# Resonance-assisted tunnelling: two island levels and one sea level

## Premises

An atom of mass $M$ moves in the amplitude-modulated lattice

$$H_{\rm lat}=\frac{p^2}{2M}-U(1+\eta\cos\Omega t)\cos 2k_Lx .$$

Quasi-energies are defined modulo $W=\hbar\Omega$. At zero quasi-momentum the Floquet states are even or odd under $x\to-x$. Assume two regular islands, mirror images of each other, embedded in a chaotic sea and without direct coupling. Each island level then gives an even and an odd state, which the sea splits.

Each island contains one $r{:}s$ resonance: at the action $I_{rs}$ its internal frequency is $s\Omega/r$. In the frame rotating at this frequency we take

$$H=\frac{(I-I_{rs})^2}{2m}+V\left(e^{ir\theta}+e^{-ir\theta}\right),$$

with constants $m,V>0$. The states $|n\rangle\propto e^{in\theta}$, $n=0,1,\dots$, have actions $I_n=\hbar(n+\tfrac12)$ and unperturbed energies $E_n=\frac{(I_n-I_{rs})^2}{2m}$. For an island of area $S_c$, states with $I_n<I_c=S_c/2\pi$ belong to the island and the others to the sea.

## General statement

**Coupling from areas.** The separatrices pass through the saddle points $I=I_{rs}$, $\cos r\theta=1$, so

$$I_\pm(\theta)=I_{rs}\pm\sqrt{8mV}\,\left|\sin\frac{r\theta}{2}\right| .$$

They enclose the areas $S_\pm=\int_0^{2\pi}I_\pm\,d\theta=2\pi I_{rs}\pm8\sqrt{2mV}$. Hence

$$I_{rs}=\frac{S_++S_-}{4\pi},\qquad \sqrt{2mV}=\frac{S_+-S_-}{16}.\tag{1}$$

**Chain to the border.** The off-diagonal matrix element $\langle n'|H|n\rangle$ equals $V$ for $n'=n\pm r$ and vanishes otherwise. With $\nu=(I_{rs}-I_n)/\hbar$, the energy differences along the chain are

$$E_n-E_{n+kr}=\frac{\hbar^2}{2m}\,kr\,(2\nu-kr).$$

Suppose $V\ll|E_n-E_{n+kr}|$ for the island states with $k\neq0$. To lowest order the amplitude on $|n+kr\rangle$, $k>0$, obeys $c_k=Vc_{k-1}/(E_n-E_{n+kr})$ with $c_0=1$. Let $|n+Kr\rangle$ be the first state beyond the border. The perturbed island state couples to it with strength $Vc_{K-1}$:

$$V_{\rm eff}=V\prod_{k=1}^{K-1}\frac{V}{E_n-E_{n+kr}} .\tag{2}$$

**Random sea.** The sea is modelled as follows.

- Each parity sector has $N$ quasi-energies $\varepsilon_j$, measured from the perturbed island level. They carry weights $w_j$ of $|n+Kr\rangle$, with $\sum_jw_j=1$.
- Each quasi-energy is represented by a ladder $\varepsilon_j+lW$, $l$ integer, whose rungs all couple equally.
- The two sectors are independent draws from a circular random-matrix ensemble. Such an ensemble is invariant under a common shift of all $\varepsilon_j$ modulo $W$.

With the symmetric sum $\sum_l(z-l)^{-1}=\pi\cot\pi z$, the shift of the island level to second order in $V_{\rm eff}$ is

$$\delta=\gamma_0f(0),\qquad f(\varphi)=\sum_jw_j\cot\!\left(\varphi-\frac{\pi\varepsilon_j}{W}\right),\qquad \gamma_0=\frac{\pi V_{\rm eff}^2}{W}.$$

By shift invariance, $f(0)$ is distributed like $f(\varphi)$ with $\varphi$ uniform on $(0,\pi)$. In the upper half-plane $f$ is analytic and $\pi$-periodic, has $\operatorname{Im}f<0$, and tends to $-i$ as $\operatorname{Im}\varphi\to\infty$. For $u>0$ the function $e^{-iuf}$ is therefore bounded there, and moving the contour upward gives the average $\langle e^{-iuf}\rangle=e^{-u}$.

This is the characteristic function of a Cauchy law, so $\delta$ is Cauchy distributed with half-width $\gamma_0$, whatever $N$ and the weights are. Half-widths of independent Cauchy variables add. The even–odd splitting $\Delta=|\delta_e-\delta_o|$ thus has the density

$$P(\Delta)=\frac2\pi\,\frac{\Gamma}{\Delta^2+\Gamma^2},\qquad \Gamma=2\gamma_0=\frac{2\pi V_{\rm eff}^2}{\hbar\Omega},\tag{3}$$

with median $\Gamma$. Second order requires $\sqrt{w_j}\,|V_{\rm eff}|\ll|\varepsilon_j|$ for each sea level $j$, with $\varepsilon_j$ taken between $-W/2$ and $W/2$. At a crossing with level $j$ the two-level problem gives the finite shifts $\pm\sqrt{w_j}\,|V_{\rm eff}|$, which cut off the tail.

## Smallest model

Take $n=0$ and $K=2$, the shortest chain with an energy denominator. Take $N=1$: one sea level $\varepsilon$ per sector, uniform on $(-W/2,W/2)$.

**Island block.** Shift the energy zero so that $E_0=0$ and $E_r=-D$, and assume $D>0$. In the basis $|0\rangle,|r\rangle$,

$$H_{\rm isl}=\begin{pmatrix}0&V\\V&-D\end{pmatrix},\qquad E_\pm=\frac{-D\pm\Lambda}{2},\qquad \Lambda=2\sqrt{(D/2)^2+V^2}.$$

The state that continues $|0\rangle$ is $|+\rangle=\cos\alpha\,|0\rangle+\sin\alpha\,|r\rangle$, with $\tan2\alpha=V/(D/2)$. Each rung of the sea couples to $|r\rangle$ with strength $V$. It therefore couples to $|-\rangle$ with $V\cos\alpha$ and to $|+\rangle$ with

$$v=V\sin\alpha=V\cos\alpha\,\frac{V}{E_+-E_r},\qquad v^2=\frac{V^2}{2}\left(1-\frac D\Lambda\right).\tag{4}$$

This is the product (2) with the perturbed energy in the denominator and a normalisation factor. Here $V_{\rm eff}=V^2/D$, and expansion gives $v^2=V_{\rm eff}^2\,[1-3(V/D)^2+\dots]$.

**Adding the sea.** The rungs lie at $E_++\varepsilon+lW$. Write an eigenvalue as $E_++\delta$. Eliminating the rung amplitudes gives

$$1=\frac{\pi}{W}\cot\frac{\pi(\delta-\varepsilon)}{W}\left[\frac{v^2}{\delta}+\frac{V^2\cos^2\alpha}{\delta+\Lambda}\right].$$

This is solved for $\varepsilon$, modulo $W$, in closed form:

$$\varepsilon=\delta-\frac W\pi\arctan\!\left(\frac\gamma\delta+b\right),\qquad \gamma=\frac{\pi v^2}{W},\qquad b=\frac{\pi V^2\cos^2\alpha}{W(\delta+\Lambda)} .\tag{5}$$

The term $b$ comes from $|-\rangle$. Since the slope of the arctangent is at most 1, omitting $b$ moves the $\varepsilon$ that belongs to a given $\delta$ by at most the fraction $|b|/\pi$ of the zone. We assume $|b|\ll1$ and set $b=0$ from here on.

**Distribution of the shift.** The island level is the root of smallest $|\delta|$. As $\varepsilon$ rises from $-W/2$ to $0$, this root rises from $0$ to $\delta_c$, where

$$\delta_c\tan\frac{\pi\delta_c}{W}=\gamma .$$

For positive $\varepsilon$ it follows from $\delta(-\varepsilon)=-\delta(\varepsilon)$. Because $\tan z>z$ on $(0,\pi/2)$, we have $\delta_c<v$, and $\delta_c\to v$ as $v/W\to0$. The density $W^{-1}d\varepsilon/d\delta$ is

$$p(\delta)=\frac1\pi\,\frac{\gamma}{\delta^2+\gamma^2}+\frac1W\quad\text{for }|\delta|<\delta_c,\tag{6}$$

and zero outside. This is a truncated Cauchy law on a flat background. The missing tails have weight $(2/\pi)\arctan(\gamma/\delta_c)=2\delta_c/W$, which equals the weight of the background, so $p$ is normalised. The splitting cannot exceed $2\delta_c$.

## Numbers for caesium

Take $M$ = 133 amu, an assumed lattice wavelength $2\pi/k_L$ = 1064 nm and an assumed drive frequency $\Omega/2\pi$ = 200 kHz. In the coordinates $2k_Lx$ and $2k_Lp/M\Omega$ the unit of action is $A=M\Omega/4k_L^2$, and $\hbar/A$ = 0.0530.

The island data are assumed as well, so the results are those of the model: a 4:1 resonance with $S_-/A$ = 0.9, $S_+/A$ = 1.5, $S_c/A$ = 2.0 and $m\Omega/A$ = 4.

Equation (1) gives $I_{rs}/\hbar$ = 3.60 and $V/h$ = 663 Hz. The border lies at $I_c/\hbar$ = 6.01. The states $|0\rangle$ and $|r\rangle$ are inside and $|2r\rangle$ is outside, so $K=2$. The detuning is $D/h$ = 11.7 kHz, and $V/D$ = 0.0567. For $|\delta|<\delta_c$ the largest value of $b/\pi$ is 1.9 × 10⁻⁴.

| Quantity divided by $h$ | Closed form (Hz) | General statement (Hz) |
|---|---|---|
| Coupling: $v$, $V_{\rm eff}$ | 37.44 | 37.62 |
| Splitting scale: $2\gamma$, $\Gamma$ | 0.0440 | 0.0445 |
| Largest shift: $\delta_c$, $V_{\rm eff}$ | 37.44 | 37.62 |

By (6), the probability that $|\delta|$ exceeds a threshold $\delta_0\le\delta_c$ is $(2/\pi)\arctan(\gamma/\delta_0)-2\delta_0/W$. The untruncated Cauchy law gives $(2/\pi)\arctan(\gamma_0/\delta_0)$.

| Threshold $\delta_0$ | Closed form | Untruncated Cauchy law |
|---|---|---|
| $\gamma$ | 0.500 | 0.503 |
| $10\gamma$ | 0.0634 | 0.0641 |
| $v/2$ | 5.62 × 10⁻⁴ | 7.56 × 10⁻⁴ |
| $\delta_c$ | 0 | 3.78 × 10⁻⁴ |

In the first two rows the larger of the relative differences between the columns is 0.96 percent. At $v/2$ the closed-form tail probability is about a quarter below the untruncated Cauchy value.

The probability that $|\delta|$ exceeds $\delta_0$ is plotted for both laws up to a threshold just below $\delta_c$, with $v/h$ = 37.44 Hz and $W/h$ = 200 kHz. The curves run together through the median near $\gamma/h$ = 0.0220 Hz and along the $1/\delta_0$ tail that follows. They part only when $\delta_0$ becomes comparable to $v$, where the closed form drops towards zero at $\delta_c$ while the Cauchy tail continues.

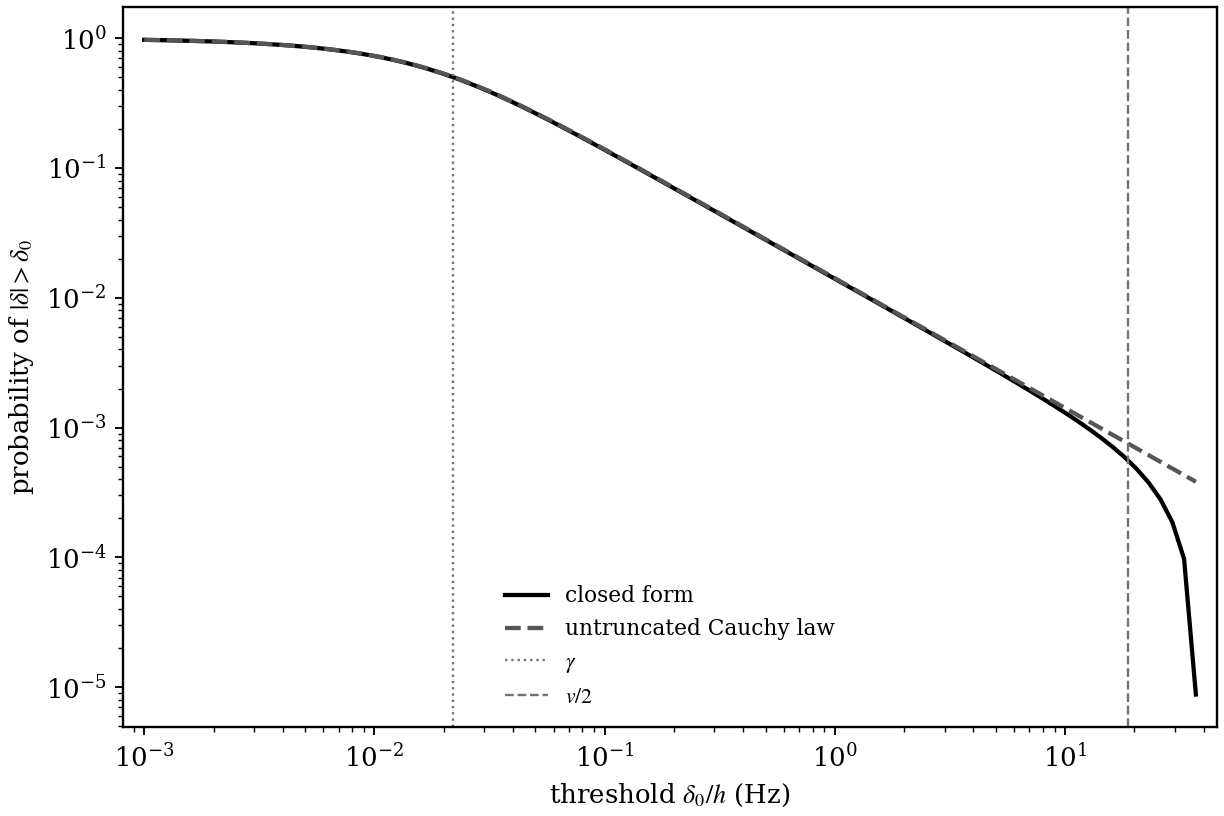

Convolving (6) with itself gives the probability 0.5000 for $\Delta<2\gamma$, so $2\gamma$ is the median splitting to this precision. A doublet with this splitting carries the atom to the mirror island in the time $\pi\hbar/2\gamma$ = 11.4 s.

The coupling thus sets two scales. The cutoff is of first order in $V_{\rm eff}$. The median splitting is of second order, and here it is the fraction $2\pi v/W$ = 0.00118 of the coupling.